# Choosing a film for a nine-hour anneal

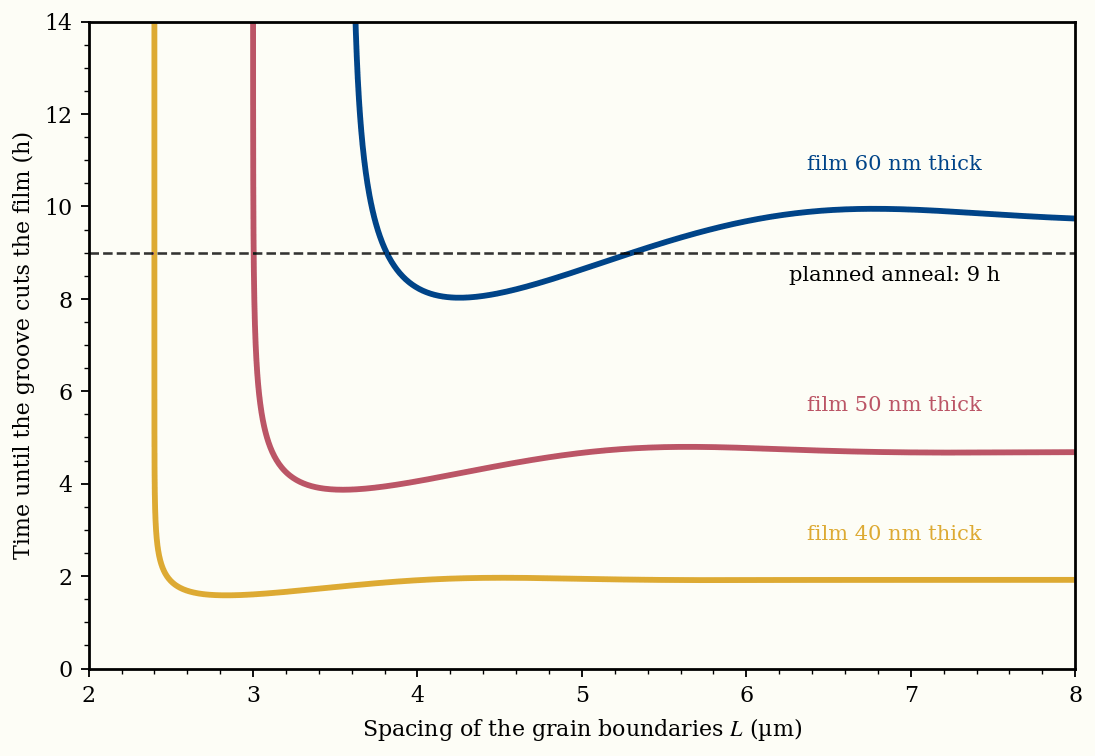

During an anneal, atoms diffusing along a film's surface deepen grooves at its grain boundaries. The curves are calculated for fixed, parallel boundaries, with a surface slope of 0.1 at each groove's root.

You need a film that stays uncut for 9 h and is as thin as possible. Which design do you choose?

- **A.** 40 nm thick, $L = 2.8$ µm
- **B.** 50 nm thick, $L = 2.8$ µm
- **C.** 50 nm thick, $L = 5.6$ µm
- **D.** 60 nm thick, $L = 6.8$ µm

**Answer: B.** This spacing lies to the left of the pink-red curve's vertical wall. There, the surface between boundaries settles into an arc of constant curvature, and the flow of atoms stops. The final groove depth is $0.1L/6 = 0.1 \times 2800\ \text{nm}/6 \approx 47$ nm, so the film is never cut. In a film whose boundaries meet, the junctions sink deeper, and this design could fail.

**Why not the others?**

- **A** sits near the lowest point of the yellow curve, far below the dashed line.
- **C** sits on the gentle hump of the pink-red curve, yet is cut after little more than half the planned time.
- **D** survives the anneal, but is 10 nm thicker than B.